# Surface recombination velocity of a single level at flat bands

An interface carries $N_t$ identical traps per area, each with one level that holds either no electron or one. The level captures electrons with cross-section $s_n$ and holes with cross-section $s_p$. For low injection and bands that are flat in equilibrium, the surface recombination velocity is

$$S=\frac{v N_t\,s_n s_p\,(n_0+p_0)}{s_n(n_0+n_1)+s_p(p_0+p_1)} .$$

Here $n_0$ and $p_0$ are the equilibrium densities of electrons and holes, and $n_1$ and $p_1$ are the values they take when the Fermi level lies at the trap level. Two derivations follow. The first solves the rate equation of the trap and then linearises. The second starts near equilibrium and treats the two capture steps as resistances in series.

## Conventions and common premises

**Carriers.** Both bands are non-degenerate. With effective densities of states $N_c$ and $N_v$ and band edges $E_c$ and $E_v$,

$$n_0=N_c\,e^{-(E_c-E_F)/kT},\qquad p_0=N_v\,e^{-(E_F-E_v)/kT},\qquad n_0p_0=n_i^2 .$$

**Level.** The equilibrium occupancy $f_0$ obeys $f_0/(1-f_0)=e^{(E_F-E_t)/kT}$, where any degeneracy factor is absorbed in $E_t$. Define

$$n_1=N_c\,e^{-(E_c-E_t)/kT},\qquad p_1=N_v\,e^{-(E_t-E_v)/kT},\qquad n_1p_1=n_i^2 .$$

Dividing the densities gives $n_0/n_1=p_1/p_0=f_0/(1-f_0)$, so that

$$f_0=\frac{n_0}{n_0+n_1}=\frac{p_1}{p_0+p_1},\qquad 1-f_0=\frac{p_0}{p_0+p_1}. \tag{1}$$

**Cross-sections.** An empty trap captures electrons at the rate $v s_n n$ and a filled trap captures holes at the rate $v s_p p$. The same reference velocity $v$ stands in both. A difference between the thermal velocities of the carriers is thereby contained in $s_n$ and $s_p$.

**Flat bands.** In equilibrium, fixed charge in the oxide balances the charge of the traps, and the bands are flat up to the interface. Under steady injection, the neutral semiconductor next to the interface has densities $n_0+\Delta$ and $p_0+\Delta$. The trap charge may then change and bend the bands slightly. Let $u$ be the resulting shift of the surface potential in units of $kT/q$, with $u\to0$ as $\Delta\to0$. The quasi-Fermi levels $F_n$ and $F_p$ are taken as constant between the neutral region and the interface, so the surface densities are

$$n_s=(n_0+\Delta)\,e^{u},\qquad p_s=(p_0+\Delta)\,e^{-u}.$$

The shift cancels in the product:

$$n_sp_s-n_i^2=(n_0+\Delta)(p_0+\Delta)-n_0p_0=\Delta\,(n_0+p_0+\Delta). \tag{2}$$

**Velocity.** Let $U$ be the net number of electron–hole pairs that recombine per area and time. The low-injection velocity is $S=\lim_{\Delta\to0}U/\Delta$, with $\Delta$ taken in the neutral region.

## First derivation: the rate equation

### Emission from detailed balance

Let a filled trap emit its electron to the conduction band at the rate $e_n$. Let an empty trap emit a hole to the valence band, which means that it takes an electron from there, at the rate $e_p$. In equilibrium each process balances its own reverse:

$$v s_n n_0(1-f_0)=e_n f_0,\qquad v s_p p_0 f_0=e_p(1-f_0).$$

With (1) these conditions give $e_n=v s_n n_1$ and $e_p=v s_p p_1$. The two emission rates are taken to keep these values under injection.

### Steady occupancy

With occupancy $f$, the net capture rates of electrons and holes per area are

$$U_n=vN_t s_n\,[\,n_s(1-f)-n_1f\,],\qquad U_p=vN_t s_p\,[\,p_sf-p_1(1-f)\,].$$

In the steady state the occupancy is constant, so $U_n=U_p=U$. Collecting the terms in $f$ gives

$$f\,[\,s_n(n_s+n_1)+s_p(p_s+p_1)\,]=s_n n_s+s_p p_1 .$$

Write $Q=s_n(n_s+n_1)+s_p(p_s+p_1)$. Then

$$f=\frac{s_nn_s+s_pp_1}{Q},\qquad 1-f=\frac{s_nn_1+s_pp_s}{Q}.$$

### Net rate

Insert both fractions in $U_n$:

$$n_s(1-f)-n_1f=\frac{s_nn_sn_1+s_pn_sp_s-s_nn_1n_s-s_pn_1p_1}{Q}=\frac{s_p\,(n_sp_s-n_i^2)}{Q}.$$

The terms in $s_n n_s n_1$ cancel, and the Shockley–Read–Hall rate of the interface is

$$U=\frac{vN_t\,s_ns_p\,(n_sp_s-n_i^2)}{s_n(n_s+n_1)+s_p(p_s+p_1)}. \tag{3}$$

### Linearisation

By (2), the numerator of (3) is of first order in $\Delta$, with coefficient $vN_ts_ns_p(n_0+p_0)$. The denominator is therefore needed at order zero, where $n_s=n_0$ and $p_s=p_0$. Division by $\Delta$ and the limit $\Delta\to0$ give

$$S=\frac{v N_t\,s_n s_p\,(n_0+p_0)}{s_n(n_0+n_1)+s_p(p_0+p_1)}. \tag{4}$$

The shift $u$ has dropped out. Flat bands are thus required in equilibrium, while a bending that vanishes with the injection leaves $S$ unchanged.

## Second derivation: two resistances in series

### Ratio of opposing rates

Recombination carries an electron from the conduction band to the level and from the level to the valence band. Assign the traps a quasi-Fermi level $F_t$ through $f/(1-f)=e^{(F_t-E_t)/kT}$. Each step exchanges energy with a lattice at temperature $T$, and its forward rate $J^+$ and backward rate $J^-$ obey local detailed balance:

$$\frac{J_n^+}{J_n^-}=e^{(F_n-F_t)/kT},\qquad \frac{J_p^+}{J_p^-}=e^{(F_t-F_p)/kT}.$$

In equilibrium the exponents vanish, and forward and backward rates equal a common exchange rate, $G_n$ for the first step and $G_p$ for the second.

### Linear steps

The net rate of the first step is $J_n^-\,[e^{(F_n-F_t)/kT}-1]$. To first order in the small exponent, $J_n^-$ may be replaced by $G_n$ and the bracket by the exponent. The second step is treated alike. In the steady state both steps carry the same net rate:

$$U=G_n\,\frac{F_n-F_t}{kT}=G_p\,\frac{F_t-F_p}{kT}.$$

Divide by $G_n$ and $G_p$ respectively and add. The unknown $F_t$ cancels:

$$U\left(\frac1{G_n}+\frac1{G_p}\right)=\frac{F_n-F_p}{kT}. \tag{5}$$

This is the law of two resistances in series, with the splitting of the quasi-Fermi levels as the driving force.

### Exchange rates and driving force

The exchange rates are the equilibrium capture rates. With (1),

$$G_n=vN_ts_n\,n_0(1-f_0)=\frac{vN_ts_n\,n_i^2}{p_0+p_1},\qquad
G_p=vN_ts_p\,p_0f_0=\frac{vN_ts_p\,n_i^2}{n_0+n_1}.$$

The splitting follows from the densities in the neutral region:

$$\frac{F_n-F_p}{kT}=\ln\frac{(n_0+\Delta)(p_0+\Delta)}{n_i^2}=\Delta\left(\frac1{n_0}+\frac1{p_0}\right)+O(\Delta^2)=\frac{(n_0+p_0)\,\Delta}{n_i^2}+O(\Delta^2).$$

Insert these expressions in (5). The factor $n_i^2$ cancels, and

$$S=\frac{U}{\Delta}=\frac{vN_t\,(n_0+p_0)}{\dfrac{p_0+p_1}{s_n}+\dfrac{n_0+n_1}{s_p}} .$$

Multiplying numerator and denominator by $s_ns_p$ gives (4).

The share of the hole-capture step in the total resistance is

$$\frac{1/G_p}{1/G_n+1/G_p}=\frac{s_n(n_0+n_1)}{s_n(n_0+n_1)+s_p(p_0+p_1)} .$$

## Consequences

### Deep level in doped material

For n-type material, divide numerator and denominator of (4) by $s_nn_0$:

$$S=vN_ts_p\,\frac{1+p_0/n_0}{1+n_1/n_0+(s_p/s_n)(p_0+p_1)/n_0}. \tag{6}$$

If $p_0$, $n_1$ and $(s_p/s_n)(p_0+p_1)$ are all small compared with $n_0$, then $S\to vN_ts_p$. Exchanging the roles of the carriers gives $S\to vN_ts_n$ for p-type material. The cross-section that remains is that of the minority carrier, whether it is the smaller or the larger of the two.

The conditions confine the level to a window of energies. The term $s_nn_1$ equals $s_nn_0$ when $E_t=E_F$. The term $s_pp_1$ equals $s_nn_0$ when

$$E_t-E_v=kT\,\ln\frac{N_v s_p}{n_0s_n}.$$

If $E_t$ lies above the first energy or below the second, the denominator of (4) exceeds $2s_nn_0$, and therefore $S<\tfrac12vN_ts_p(1+p_0/n_0)$.

### The most harmful level

At fixed doping and cross-sections, $S$ depends on the level through $s_nn_1+s_pp_1$, where $n_1p_1=n_i^2$. This sum is smallest when its two terms are equal, which gives $n_1=n_i\sqrt{s_p/s_n}$ and the value $2n_i\sqrt{s_ns_p}$. With $n_i=\sqrt{n_0p_0}$ the denominator becomes a square, and

$$S_{\max}=\frac{vN_t\,(n_0+p_0)}{\left(\sqrt{n_0/s_p}+\sqrt{p_0/s_n}\right)^2}. \tag{7}$$

### Range of low injection

If the bands stay flat at finite injection, so that $u=0$, equations (2) and (3) give

$$S(\Delta)=\frac{vN_t\,s_ns_p\,(n_0+p_0+\Delta)}{s_n(n_0+n_1+\Delta)+s_p(p_0+p_1+\Delta)}. \tag{8}$$

The linear result holds when $\Delta$ is small compared with both $n_0+p_0$ and

$$\Delta_c=\frac{s_n(n_0+n_1)+s_p(p_0+p_1)}{s_n+s_p}.$$

For large $\Delta$ the velocity tends to $vN_ts_ns_p/(s_n+s_p)$.

## A model of n-type germanium under GeO₂

Consider n-type Ge at 300 K with a fully ionised donor density of 10¹⁶ cm⁻³ and a GeO₂ passivation layer. The band gap is 0.66 eV (compiled value, Wing 2021). All other parameters are assumed: effective densities of states $N_c$ = 10¹⁹ cm⁻³ and $N_v$ = 5 × 10¹⁸ cm⁻³, a velocity $v$ = 10⁷ cm/s, and one interface level with $N_t$ = 10¹¹ cm⁻², $s_n$ = 10⁻¹⁶ cm² and $s_p$ = 10⁻¹⁵ cm². The velocities below are results of this model.

The gap and the densities of states give $n_i=\sqrt{N_cN_v}\,e^{-E_g/2kT}$ = 2.02 × 10¹³ cm⁻³. Neutrality, $n_0-p_0=N_D$, together with $n_0p_0=n_i^2$ gives

$$n_0=\frac{N_D}{2}+\sqrt{\frac{N_D^2}{4}+n_i^2},$$

so that $n_0$ = 1.00 × 10¹⁶ cm⁻³ and $p_0$ = 4.09 × 10¹⁰ cm⁻³.

The minority-carrier limit is $vN_ts_p$ = 1000 cm/s. Here the minority carriers are holes, and their cross-section is the larger one. Equation (4) gives the following values for three assumed positions of the level.

| $E_t-E_v$ (eV) | $n_1$ (cm⁻³) | $p_1$ (cm⁻³) | $S$ (cm/s) | $S/(vN_ts_p)$ |
|---|---|---|---|---|
| 0.15 | 2.71 × 10¹⁰ | 1.51 × 10¹⁶ | 62.1 | 0.0621 |
| 0.330 | 2.86 × 10¹³ | 1.43 × 10¹³ | 983 | 0.983 |
| 0.510 | 3.02 × 10¹⁶ | 1.35 × 10¹⁰ | 249 | 0.249 |

The window of the deep-level limit extends from 0.220 eV to 0.481 eV above the valence band edge. The midgap level lies inside it and the other two lie outside. For the low level, hole emission returns captured holes to the valence band before an electron arrives. For the high level, electron emission leaves part of the traps empty and unable to capture holes.

The plot below shows $S$ from (4) as the level moves through the gap, with $T$ = 300 K, $N_D$ = 10¹⁶ cm⁻³, $N_t$ = 10¹¹ cm⁻², $s_n$ = 10⁻¹⁶ cm² and $s_p$ = 10⁻¹⁵ cm² held fixed. Well inside the window, $S$ forms a plateau close to $vN_ts_p$. It falls to about half this limit at the two marked edges and towards zero beyond them.

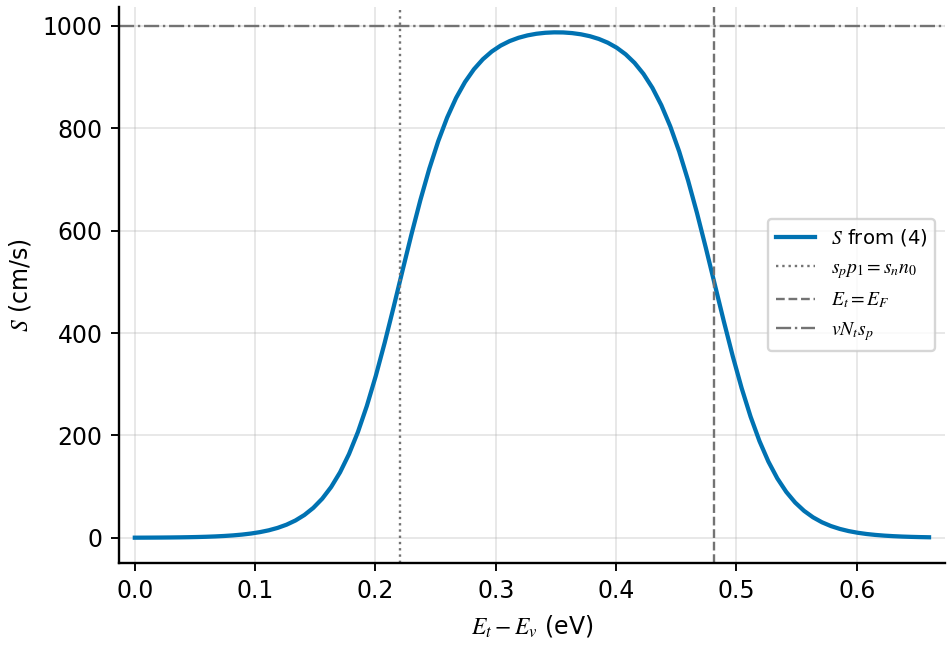

For the midgap level, the hole-capture step accounts for a share of 0.986 of the series resistance. The most harmful position, from (7), is 0.351 eV above the valence band edge, with $S_{\max}$ = 987 cm/s.

The injection scale of the midgap level is $\Delta_c$ = 9.25 × 10¹⁴ cm⁻³, which is smaller than $n_0$. At $\Delta/n_0$ = 0.01, equation (8) gives 896 cm/s in place of the low-injection value 983 cm/s. For this level, a small ratio $\Delta/n_0$ is thus not a sufficient test of low injection.

Since $S$ is proportional to $N_t$, a passivation step that removes traps without changing the cross-sections, the level or the flat-band condition lowers $S$ by the same factor. To reach a target of 10 cm/s with the midgap level, the trap density must fall to

$$N_t^{\rm target}=N_t\,\frac{S_{\rm target}}{S},$$

which is 1.02 × 10⁹ cm⁻².

## What each route assumes

Both routes assume non-degenerate carriers, independent traps with one level and two charge states, a steady state, flat bands in equilibrium, and quasi-Fermi levels that are constant between the neutral region and the interface. Both count recombination through the level alone.

**The rate equation** assumes in addition that the capture coefficients $vs_n$ and $vs_p$ and the emission rates $e_n$ and $e_p$ keep their equilibrium values under injection. In return it gives the occupancy and the rate (3) at any injection for which this premise holds, and hence the range of the linear result.

**The series resistances** assume local detailed balance for each step and a small splitting of the quasi-Fermi levels. The coefficients may vary with injection, provided that they tend continuously to their equilibrium values and that capture and emission in each step keep the ratio set by detailed balance. The steady occupancy under injection is not needed, because $F_t$ cancels in (5). In return the route gives the first order in $\Delta$ and no finite-injection rate.